# Cloude decomposition of a noisy film measurement: limits and scaling

A Mueller matrix $M$ is a sum of Jones systems with non-negative weights exactly when a certain Hermitian matrix $H$ has no negative eigenvalue. The eigenvectors of $H$ then give at most four nondepolarising components. This page derives how the eigenvalues scale with film non-uniformity and with noise.

## Definitions and proof

Let $\sigma_0$ be the unit matrix, $\sigma_1=\mathrm{diag}(1,-1)$, $\sigma_2=\begin{pmatrix}0&1\\1&0\end{pmatrix}$ and $\sigma_3=\begin{pmatrix}0&-i\\i&0\end{pmatrix}$. For a field $E=(E_p,E_s)$ the Stokes parameters are $S_i=E^\dagger\sigma_iE$. A Jones matrix $J$ then has the Mueller elements

$$m_{ij}=\tfrac12\,\mathrm{tr}(\sigma_iJ\sigma_jJ^\dagger),\qquad i,j=0,\dots,3 .$$

Define

$$H=\tfrac14\sum_{ij}m_{ij}\,\sigma_i\otimes\sigma_j^*,\qquad m_{ij}=\mathrm{tr}\left[H(\sigma_i\otimes\sigma_j^*)\right].$$

The second relation inverts the first because the 16 products are mutually orthogonal with squared norm 4. Write $j=(J_{11},J_{12},J_{21},J_{22})^T$. The completeness relation $\sum_i(\sigma_i)_{ac}(\sigma_i)_{pq}=2\delta_{aq}\delta_{cp}$, used twice, gives $H=\tfrac12jj^\dagger$ for one Jones system.

**Mixture implies $H\ge0$.** A sum of such terms with non-negative weights is positive semidefinite.

**$H\ge0$ implies mixture.** Write $H=\sum_k\lambda_ku_ku_k^\dagger$ with orthonormal $u_k$ and $\lambda_1\ge\lambda_2\ge\lambda_3\ge\lambda_4\ge0$. Reshape $\sqrt2\,u_k$ into a Jones matrix $J_k$. Its Mueller matrix $M_k$ has $m_{00}=1$, and linearity gives

$$M=\sum_{k=1}^4\lambda_kM_k,\qquad \sum_k\lambda_k=m_{00}.$$

The split is not unique: a unitary mixing of the vectors $\sqrt{\lambda_k}\,u_k$ leaves $H$ unchanged. The eigenvectors select a split with mutually orthogonal $j$ vectors.

## Dimensional analysis

Scaling $M$ by a positive factor scales every $\lambda_k$ by that factor, so we set the noise-free $m_{00}$ to 1.

The model is a transparent oxide film on a lossless semiconductor, in a medium of index 1, with assumed indices $n_1=$ 1.46 and $n_2=$ 3.88. The wavelength is $\Lambda=$ 633 nm, the angle of incidence $\theta=$ 70° and the mean thickness $d_0=$ 100 nm. Within the spot the thickness has a Gaussian distribution of standard deviation $w$, assumed to be 8 nm, and intensities from different places add. Each of the 16 elements carries independent Gaussian noise of standard deviation $s$, assumed to be 0.001.

With $\nu_l=\sqrt{n_l^2-\sin^2\theta}$, the lengths enter through two phases:

$$D=\frac{\Lambda}{2\nu_1},\qquad \varphi_0=\frac{2\pi d_0}{D},\qquad \tau=\frac{2\pi w}{D}.$$

At fixed indices and angle, the problem therefore has three dimensionless parameters: $\varphi_0$, $\tau$ and $s$. Here $D=$ 283 nm, $\varphi_0=$ 2.22 and $\tau=$ 0.177.

## Thickness spread without noise

For time dependence $e^{i\omega t}$ and $X=e^{-i\varphi}$, each polarisation $\mu=p,s$ has

$$r_\mu=\frac{a_\mu+b_\mu X}{1+a_\mu b_\mu X},$$

$$a_p=\frac{n_1^2\cos\theta-\nu_1}{n_1^2\cos\theta+\nu_1},\quad b_p=\frac{n_2^2\nu_1-n_1^2\nu_2}{n_2^2\nu_1+n_1^2\nu_2},\quad a_s=\frac{\cos\theta-\nu_1}{\cos\theta+\nu_1},\quad b_s=\frac{\nu_1-\nu_2}{\nu_1+\nu_2}.$$

The film is isotropic, so $J=\mathrm{diag}(r_p,r_s)$ at every thickness and $H$ has rank at most two. Let $G_{\mu\nu}=\langle r_\mu r_\nu^*\rangle$. The normalised eigenvalues are $1-\varepsilon$ and $\varepsilon$, where

$$\varepsilon=\tfrac12\left(1-\sqrt{1-4g}\right),\qquad g=\frac{\det G}{(\mathrm{tr}\,G)^2}.$$

### Small spread, $\tau\ll1$

Expand $j$ about $\varphi_0$. At order $\tau^2$, the part of $G$ orthogonal to $(r_p,r_s)$ comes from the first derivatives alone, since each second-derivative term contains a factor $(r_p,r_s)$. Hence

$$\varepsilon=\kappa\tau^2+O(\tau^4),\qquad \kappa=\frac{|r_p\,\partial_\varphi r_s-r_s\,\partial_\varphi r_p|^2}{(|r_p|^2+|r_s|^2)^2}.$$

At leading order the two components are proportional to $\mathrm{diag}(r_p,r_s)$ and $\mathrm{diag}(r_s^*,-r_p^*)$. Orthogonality fixes the second from the first, so in this limit the depolarisation supplies one new number, $\varepsilon$.

Here $\kappa=$ 0.185. The quadratic law gives $\varepsilon=$ 0.00582, and the full Gaussian average gives 0.00610.

### Thin and thick films

The coefficients $a_\mu,b_\mu$ are real, so reversing $\varphi$ conjugates both reflection coefficients and $\kappa$ is even. For $w\ll d_0\ll D$,

$$\kappa=\kappa_0+\kappa_2\varphi_0^2+O(\varphi_0^4),\qquad \kappa_2=\tfrac12\kappa''(0),$$

with $\kappa_0=$ 0.166 and $\kappa_2=$ −0.0777. Their ratio sets the thickness scale $(D/2\pi)\sqrt{|\kappa_0/\kappa_2|}=$ 65.9 nm, at which the extrapolated correction equals the leading term in size. Large $d_0$ brings no new regime: $\kappa$ repeats with period $D$.

### Large spread, $\tau\gg1$

To keep thicknesses positive, add enough whole periods $D$ to the mean that it far exceeds $w$. This leaves $\varphi_0$ unchanged modulo $2\pi$. With $B_\mu=b_\mu(1-a_\mu^2)$,

$$r_\mu=a_\mu+B_\mu\sum_{n\ge1}(-a_\mu b_\mu)^{n-1}X^n .$$

Gaussian averaging multiplies harmonic $k$ of $r_\mu r_\nu^*$ by $e^{-k^2\tau^2/2}$. The constant term and the coefficient of $X$ are

$$G^{(0)}_{\mu\nu}=a_\mu a_\nu+\frac{B_\mu B_\nu}{1-a_\mu b_\mu a_\nu b_\nu},\qquad K_{\mu\nu}=B_\mu\left[a_\nu-\frac{a_\mu b_\mu B_\nu}{1-a_\mu b_\mu a_\nu b_\nu}\right].$$

Let $T=\mathrm{tr}\,G^{(0)}$ and $\Delta_0=\det G^{(0)}$, and let $\varepsilon_\infty$ be the value of $\varepsilon$ for $G^{(0)}$. Linearising $g$ gives

$$\varepsilon=\varepsilon_\infty+A\cos\varphi_0\,e^{-\tau^2/2}+O(e^{-\tau^2}),$$

$$A=\frac{2}{T^2(1-2\varepsilon_\infty)}\left[G^{(0)}_{pp}K_{ss}+G^{(0)}_{ss}K_{pp}-G^{(0)}_{ps}(K_{ps}+K_{sp})-\frac{2\Delta_0}{T}(K_{pp}+K_{ss})\right].$$

Here $\varepsilon_\infty=$ 0.261 and $A=$ −0.301. The quadratic law meets this plateau at

$$w_\ast=\frac{D}{2\pi}\sqrt{\frac{\varepsilon_\infty}{\kappa}},$$

which is 53.6 nm.

The quadratic law is compared with the full Gaussian average as $\tau$ varies, without noise, at the model's indices and angle and with $\varphi_0=$ 2.22 held fixed modulo $2\pi$. The two agree at small $\tau$; at large $\tau$ the quadratic law keeps rising, while the full average settles onto the plateau $\varepsilon_\infty$ from above.

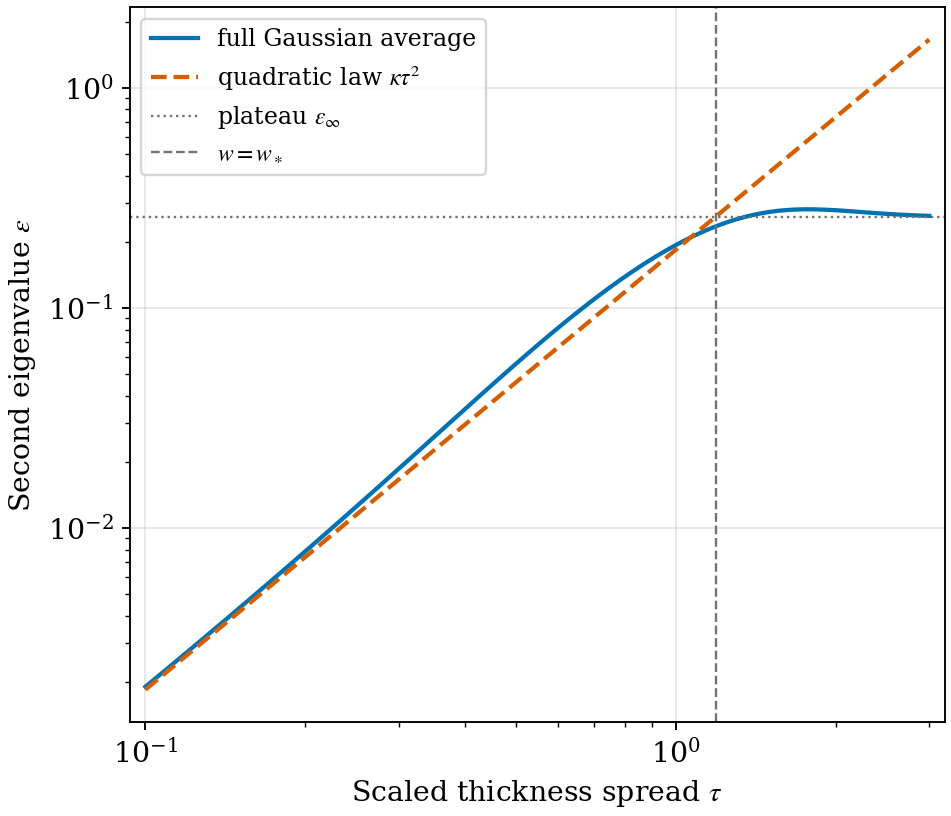

## Noise

The matrices $\tfrac12\sigma_i\otimes\sigma_j^*$ form an orthonormal Hermitian basis. The noise $\delta H$ therefore has 16 independent Gaussian coordinates of standard deviation $s/2$, and its distribution is the same in every orthonormal basis. In the eigenbasis of the noise-free $H$, each diagonal element has variance $s^2/4$, and each off-diagonal element has mean squared modulus $s^2/4$.

### Weak noise, $s\ll\varepsilon$

Take $\varepsilon<\tfrac12$ with $1-2\varepsilon$ of order one. The second eigenvalue has standard deviation $s/2$ at leading order. Second-order perturbation theory gives its mean,

$$\langle\lambda_2\rangle\simeq\varepsilon+\frac{s^2}{2\varepsilon}-\frac{s^2}{4(1-2\varepsilon)}.$$

The middle term is repulsion from the two null levels, and the last is repulsion from the main level. The second eigenvector loses a mean squared overlap

$$\ell_2\simeq\frac{s^2}{4}\left[\frac{2}{\varepsilon^2}+\frac1{(1-2\varepsilon)^2}\right].$$

The two null levels split as the eigenvalues of a $2\times2$ noise block. Their gap $x$, in units of $s/2$, has density proportional to $x^2e^{-x^2/4}$, so their means are $\pm s/\sqrt\pi$ at first order. Noise can thus give a physical sample a negative eigenvalue. The same block gives $\langle\lambda_3^2+\lambda_4^2\rangle\simeq s^2$, a noise estimate from the matrix itself.

### Noise above the second component, $\varepsilon\ll s\ll1$

Three levels now share one noise block. Remove its trace and write the eigenvalues, in units of $s/2$, as $\rho\sqrt{2/3}\cos(\alpha+2\pi k/3)$. Their density in $\rho$ and $\alpha$ is proportional to $\rho^7e^{-\rho^2/2}\sin^2(3\alpha)$. Averaging the largest over $|\alpha|<\pi/3$ gives $27/(8\sqrt\pi)$. By basis invariance its eigenvector has mean squared overlap $1/3$ with the true second component, so

$$\langle\lambda_2\rangle=cs+\frac{\varepsilon}{3}+O(s^2,\varepsilon^2/s),\qquad c=\frac{27}{16\sqrt\pi}.$$

The corresponding mean of $\lambda_4$ is $-cs+\varepsilon/3$, to the same order. The leading laws for $\langle\lambda_2\rangle$ meet at $\varepsilon=cs$, which is 9.52 × 10⁻⁴ here. In terms of thickness spread this is

$$w_n=\frac{D}{2\pi}\sqrt{\frac{cs}{\kappa}},$$

or 3.24 nm. Averaging $N$ independent matrices reduces $s$ as $N^{-1/2}$ and hence $w_n$ as $N^{-1/4}$: halving $w_n$ takes 16 times as many matrices.

### Strong noise, $s\gg1$

All four levels follow the noise. Basis invariance gives $\langle\lambda_k\rangle=g_ks+\tfrac14+O(1/s)$, where the numbers $g_k$ belong to a pure-noise matrix and sum to zero. The root-mean-square norm of $\delta H$ is $2s$, while the noise-free norm is $\sqrt{(1-\varepsilon)^2+\varepsilon^2}$. They are equal at $s=$ 0.497.

## One noisy matrix

The following made-up reading is the spread-averaged model film plus one set of errors on the scale $s$.

| $i$ | $m_{i0}$ | $m_{i1}$ | $m_{i2}$ | $m_{i3}$ |
|---|---|---|---|---|
| 0 | 1.0003 | -0.1341 | 0.0011 | 0.0002 |
| 1 | -0.1338 | 1.0009 | -0.0018 | 0.0006 |
| 2 | 0.0014 | -0.0002 | 0.1698 | 0.9630 |
| 3 | -0.0009 | 0.0004 | -0.9641 | 0.1708 |

Diagonalising its $H$ gives:

| Eigenvalue | Noisy matrix | Noise-free model |
|---|---|---|
| $\lambda_1$ | 0.99413 | 0.99390 |
| $\lambda_2$ | 0.00653 | 0.00610 |
| $\lambda_3$ | 1.78 × 10⁻⁴ | 0 |
| $\lambda_4$ | −5.33 × 10⁻⁴ | 0 |

The last eigenvalue is negative, so the matrix as read is not a mixture of Jones systems. The noise estimate $\sqrt{\lambda_3^2+\lambda_4^2}$ from this single reading is 5.62 × 10⁻⁴, against the assumed $s$ of 0.001.

The assumed spread lies between the two crossovers, $w_n<w<w_\ast$. The second component stands above the noise crossover, and its predicted overlap loss $\ell_2$ is 0.0134. Keeping the first two components and discarding the two noise levels restores a positive semidefinite $H$. At leading order for $s\ll\varepsilon$, this removes the four noise coordinates of the null block and lowers the summed mean-square error of the Mueller elements from $16s^2$ to $12s^2$.